# Ultraviolet absorbance across a nonisothermal reactor gas

An ultraviolet beam crosses a reactor gas that consists of a carrier and one absorbing precursor. The path has length $l$ and runs from a cold boundary at temperature $T_c$ to a hot boundary at $T_h$. We seek the relation between the transmitted fraction of the light and the precursor mole fraction $x$.

## Premises and conventions

The coordinate $z$ runs along the beam from $z=0$ at the cold boundary to $z=l$ at the hot one. Temperatures are absolute, $k$ is the Boltzmann constant, and $\Delta T=T_h-T_c$, with $0<T_c<T_h$.

1. **Beam.** The light is monochromatic and collimated, and it travels in a straight line. Its irradiance is $I(z)$, with $I(0)=I_0$.
2. **Absorption.** Precursor molecules absorb independently, each removing the power $sI$ from the beam. The cross-section $s$ at the chosen wavelength is independent of temperature, pressure and irradiance. The carrier is transparent, and the gas neither scatters nor emits.
3. **Gas.** The mixture is a steady ideal gas with a local temperature $T(z)$ and a uniform total pressure $p$.
4. **Composition.** The mole fraction $x$ is uniform along the path. The model contains no reaction or thermal diffusion that would change it.
5. **Temperature.** The profile is prescribed and linear:

$$T(z)=T_c+\Delta T\,\frac{z}{l}. \tag{1}$$

The natural absorbance is defined as $A=\ln[I_0/I(l)]$, so the transmittance of the gas is $I(l)/I_0=e^{-A}$. The decadic absorbance is $A_{10}=A/\ln 10$. Below, "absorbance" means the natural one.

## Step 1. Add up the losses in thin slabs

> **Pause and predict.** The number density $n(z)$ of absorbers varies along the beam. Does the transmitted light depend on how the molecules are arranged along the path, or is their total number per unit area enough?

Take a slab of thickness $dz$ and area $S$ normal to the beam. It contains $nS\,dz$ absorbers, and by premise 2 each removes the power $sI$. The beam power $SI$ therefore changes by $S\,dI=-sI\,nS\,dz$. Dividing by $SI\,dz$ gives

$$\frac{d\ln I}{dz}=-s\,n(z).$$

This is the Beer–Lambert law in local form. Integrate from $0$ to $l$ and take the constant $s$ outside the integral:

$$A=s\int_0^l n(z)\,dz=sN. \tag{2}$$

The integral $N$ is the column density, the number of absorbers per unit area of the beam. Two arrangements with the same $N$ transmit the same fraction of the light, so the total number per unit area is enough.

## Step 2. Find the local density

> **Pause and predict.** The mole fraction is the same everywhere. Does a slab at the hot end absorb the same fraction of the light reaching it as an equally thick slab at the cold end?

By premise 3 the total number density is $p/(kT)$. The precursor makes up the fraction $x$ of these molecules, so

$$n(z)=\frac{xp}{kT(z)}. \tag{3}$$

The product $xp$ is uniform by premises 3 and 4, and the density is thus inversely proportional to the local temperature. A thin slab at the hot end absorbs a smaller fraction than one at the cold end, in the ratio $T_c/T_h$.

Substituting (3) into (2) gives

$$A=\frac{sxp}{k}\int_0^l\frac{dz}{T(z)}. \tag{4}$$

Equation (4) rests on premises 1 to 4, so it holds for any positive temperature profile for which the integral exists.

## Step 3. Integrate over the linear profile

> **Pause and predict.** Use $T$ in place of $z$ as the variable of integration. Which function of $T_h/T_c$ will appear?

By (1), $T$ increases monotonically with $z$, and $dz=(l/\Delta T)\,dT$. The limits $z=0$ and $z=l$ become $T_c$ and $T_h$. Hence

$$\int_0^l\frac{dz}{T(z)}=\frac{l}{\Delta T}\int_{T_c}^{T_h}\frac{dT}{T}=\frac{l}{\Delta T}\ln\frac{T_h}{T_c}.$$

Inserting this in (4) gives the absorbance under premises 1 to 5:

$$\boxed{A=\frac{s\,x\,p\,l}{k\,(T_h-T_c)}\,\ln\frac{T_h}{T_c}} \tag{5}$$

The factor $p/(k\Delta T)$ is an inverse volume and $sl$ is a volume, so $A$ is dimensionless. Exchanging $T_c$ and $T_h$ reverses the signs of both the logarithm and the denominator. A beam sent from the hot side therefore has the same absorbance.

## Step 4. Identify the equivalent uniform temperature

> **Pause and predict.** A uniform gas with the same $s$, $x$, $p$ and $l$ is to give the same absorbance. Must its temperature lie above, at or below the midpoint temperature $(T_c+T_h)/2$?

For a uniform temperature $T$, equation (4) gives $A=sxpl/(kT)$. Equation (5) takes this form if we define the logarithmic mean temperature $T_L$:

$$A=\frac{sxpl}{kT_L},\qquad T_L=\frac{T_h-T_c}{\ln(T_h/T_c)}. \tag{6}$$

To take the isothermal limit, put $\varepsilon=\Delta T/T_c$. Then $T_L=T_c\,\varepsilon/\ln(1+\varepsilon)$, which tends to $T_c$ as $\varepsilon\to0$. Equation (5) thus reduces to the result for a uniform gas.

To locate $T_L$, introduce the geometric mean $T_G=\sqrt{T_cT_h}$, the arithmetic mean $T_A=(T_c+T_h)/2$ and the positive number $y=\tfrac12\ln(T_h/T_c)$. Then $T_c=T_Ge^{-y}$ and $T_h=T_Ge^{y}$, so that

$$T_L=T_G\,\frac{\sinh y}{y},\qquad T_A=T_G\cosh y,\qquad \frac{T_L}{T_A}=\frac{\tanh y}{y}. \tag{7}$$

The functions $\sinh y$, $y$ and $\tanh y$ all vanish at $y=0$. Their derivatives are $\cosh y$, $1$ and $1/\cosh^2 y$, which stand in decreasing order for $y>0$. It follows that $\sinh y>y>\tanh y$, and (7) gives

$$T_G<T_L<T_A. \tag{8}$$

The equivalent temperature lies below the midpoint temperature. By (6), the gas absorbs more strongly than a uniform gas at $T_A$.

## Step 5. Locate the absorption along the path

> **Pause and predict.** At what local temperature has the beam accumulated half of its absorbance? Is that point nearer the cold or the hot boundary?

Stop the integration of Step 3 at a position $z$, so that the upper limit is $T(z)$. Dividing by the full absorbance gives the accumulated fraction

$$f(z)=\frac{\ln[T(z)/T_c]}{\ln(T_h/T_c)}.$$

Setting $f=1/2$ gives $T/T_c=\sqrt{T_h/T_c}$, that is, $T=T_G$. Equation (1) converts this temperature to a position:

$$\frac{z_{1/2}}{l}=\frac{T_G-T_c}{T_h-T_c}=\frac{1}{1+\sqrt{T_h/T_c}}. \tag{9}$$

The last form follows on cancelling the common factor $\sqrt{T_h}-\sqrt{T_c}$. Since $T_h>T_c$, we have $z_{1/2}<l/2$. The colder half of the path supplies more than half of the absorbance.

## Step 6. Recover the mole fraction from a reading

> **Pause and predict.** Suppose a reading is converted to a mole fraction as if the whole path were at $T_c$. Will the result be too high or too low?

Solving (6) for $x$ gives

$$x=\frac{kT_L}{spl}\,A=\frac{kT_L}{spl}\,\ln\frac{I_0}{I(l)}. \tag{10}$$

An analysis that takes the path to be uniform at a temperature $T_*$ returns instead $x_*=kT_*A/(spl)$. Dividing by (10) leaves

$$\frac{x_*}{x}=\frac{T_*}{T_L}. \tag{11}$$

This ratio is independent of $s$, $p$ and $l$. Because $T_c<T_G<T_L$, the choice $T_*=T_c$ gives too low a mole fraction: it credits the path with more gas than it holds. By (8), the choice $T_*=T_A$ gives too high a value.

> **Pause and predict.** Now use the correct formula (10), but let one boundary temperature be wrong by a small amount. Does the same error in kelvin matter more at the cold end or at the hot end?

At fixed $A$, $s$, $p$ and $l$, equation (10) gives $d\ln x=d\ln T_L$. From (6),

$$\ln T_L=\ln(T_h-T_c)-\ln\!\left[\ln\frac{T_h}{T_c}\right].$$

Differentiate with respect to each boundary temperature and use $1/\ln(T_h/T_c)=T_L/\Delta T$. The two sensitivities are

$$g_c=\frac{\partial\ln x}{\partial T_c}=\frac{T_L-T_c}{T_c\,\Delta T},\qquad g_h=\frac{\partial\ln x}{\partial T_h}=\frac{T_h-T_L}{T_h\,\Delta T}. \tag{12}$$

Both are positive, because $T_L$ lies between $T_c$ and $T_h$. Subtract them, and use (7) together with $1/T_c+1/T_h=2\cosh y/T_G$:

$$g_c-g_h=\frac{1}{\Delta T}\left[T_L\left(\frac1{T_c}+\frac1{T_h}\right)-2\right]=\frac{1}{\Delta T}\left[\frac{\sinh 2y}{y}-2\right].$$

Since $\sinh 2y>2y$, the difference is positive. A small error at the cold end shifts the inferred mole fraction more than the same error at the hot end.

## Numerical illustration: ammonia in hydrogen

Take a model of ammonia in hydrogen at a total pressure of 200 mbar, with an ammonia mole fraction of 0.02. The temperature rises linearly from 300 K to 900 K over a path of 5 cm. The absorber is given an assumed, temperature-independent cross-section of 2 × 10⁻¹⁸ cm², and the hydrogen is assumed transparent. The results below belong to this model and are not measured properties of ammonia.

> **Pause and predict.** Before calculating $T_L$, bracket it with (8).

The bounds are $T_G$ = 520 K and $T_A$ = 600 K. With $\ln(T_h/T_c)$ = 1.099, equation (6) gives $T_L$ = 546 K, which lies between them.

By (3), the absorber density falls from 9.66 × 10¹⁶ cm⁻³ at the cold boundary to 3.22 × 10¹⁶ cm⁻³ at the hot one. The column density is $N=xpl/(kT_L)$ = 2.65 × 10¹⁷ cm⁻². Multiplying by the cross-section gives the absorbance:

**$A$ = 0.530.**

The decadic absorbance is 0.230, and the gas transmits 58.8 % of the light. By (9), half of the absorbance accumulates in the first 1.83 cm from the cold boundary.

The plot below shows the absorbance (5) as $T_h$ is varied at fixed $T_c$ = 300 K and with the same $s$, $x$, $p$ and $l$, together with the absorbances of uniform gases at $T_c$, $T_A$ and $T_h$. All four curves meet in the isothermal limit, and the absorbance (5) falls as $T_h$ rises because the path holds fewer absorbers. The uniform gas at the midpoint temperature comes closest, but it always absorbs too little, as (8) requires, and its relative shortfall grows with $T_h$.

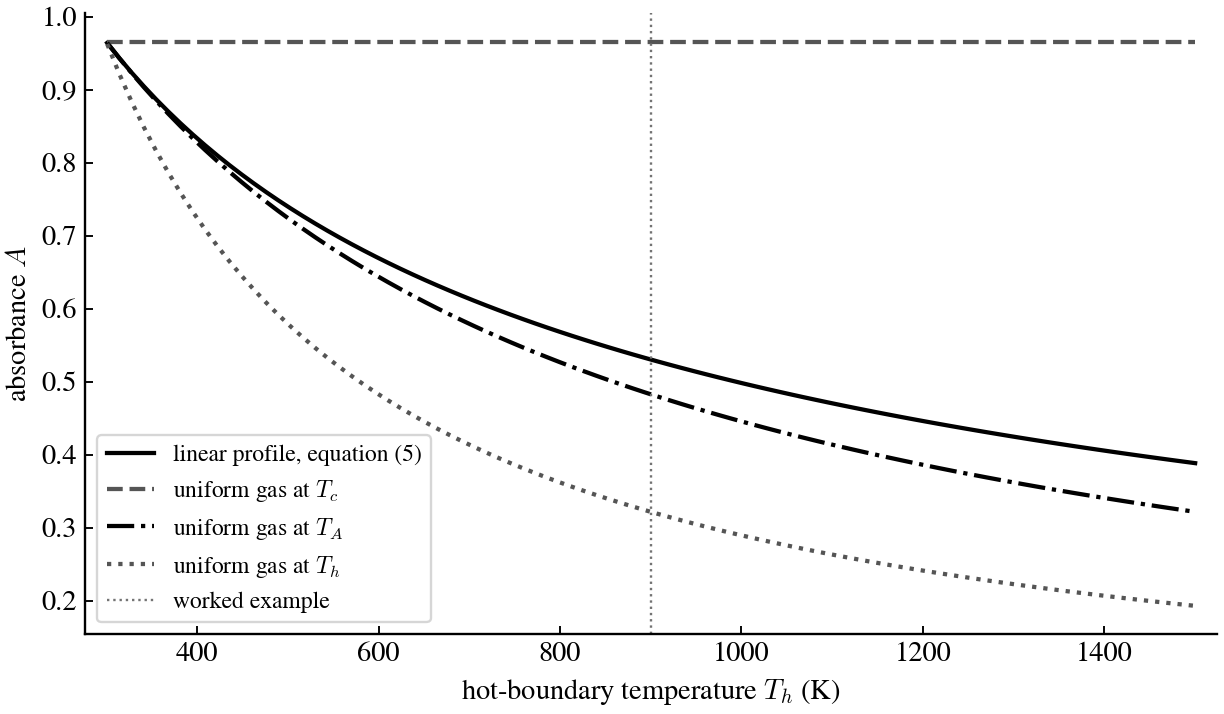

Converting this absorbance back to a mole fraction with different uniform temperatures gives, by (11):

| Temperature used | $T_*$ (K) | Inferred $x_*$ | $x_*/x$ |
|---|---|---|---|
| Cold boundary, $T_c$ | 300 | 0.0110 | 0.549 |
| Logarithmic mean, $T_L$ | 546 | 0.0200 | 1 |
| Midpoint, $T_A$ | 600 | 0.0220 | 1.10 |
| Hot boundary, $T_h$ | 900 | 0.0330 | 1.65 |

The midpoint temperature overestimates the mole fraction by 9.86 % of its value, while the logarithmic mean recovers it. When (10) is used, equation (12) gives a relative change in the inferred mole fraction of 0.137 % per kelvin of error in $T_c$ and 0.0655 % per kelvin of error in $T_h$.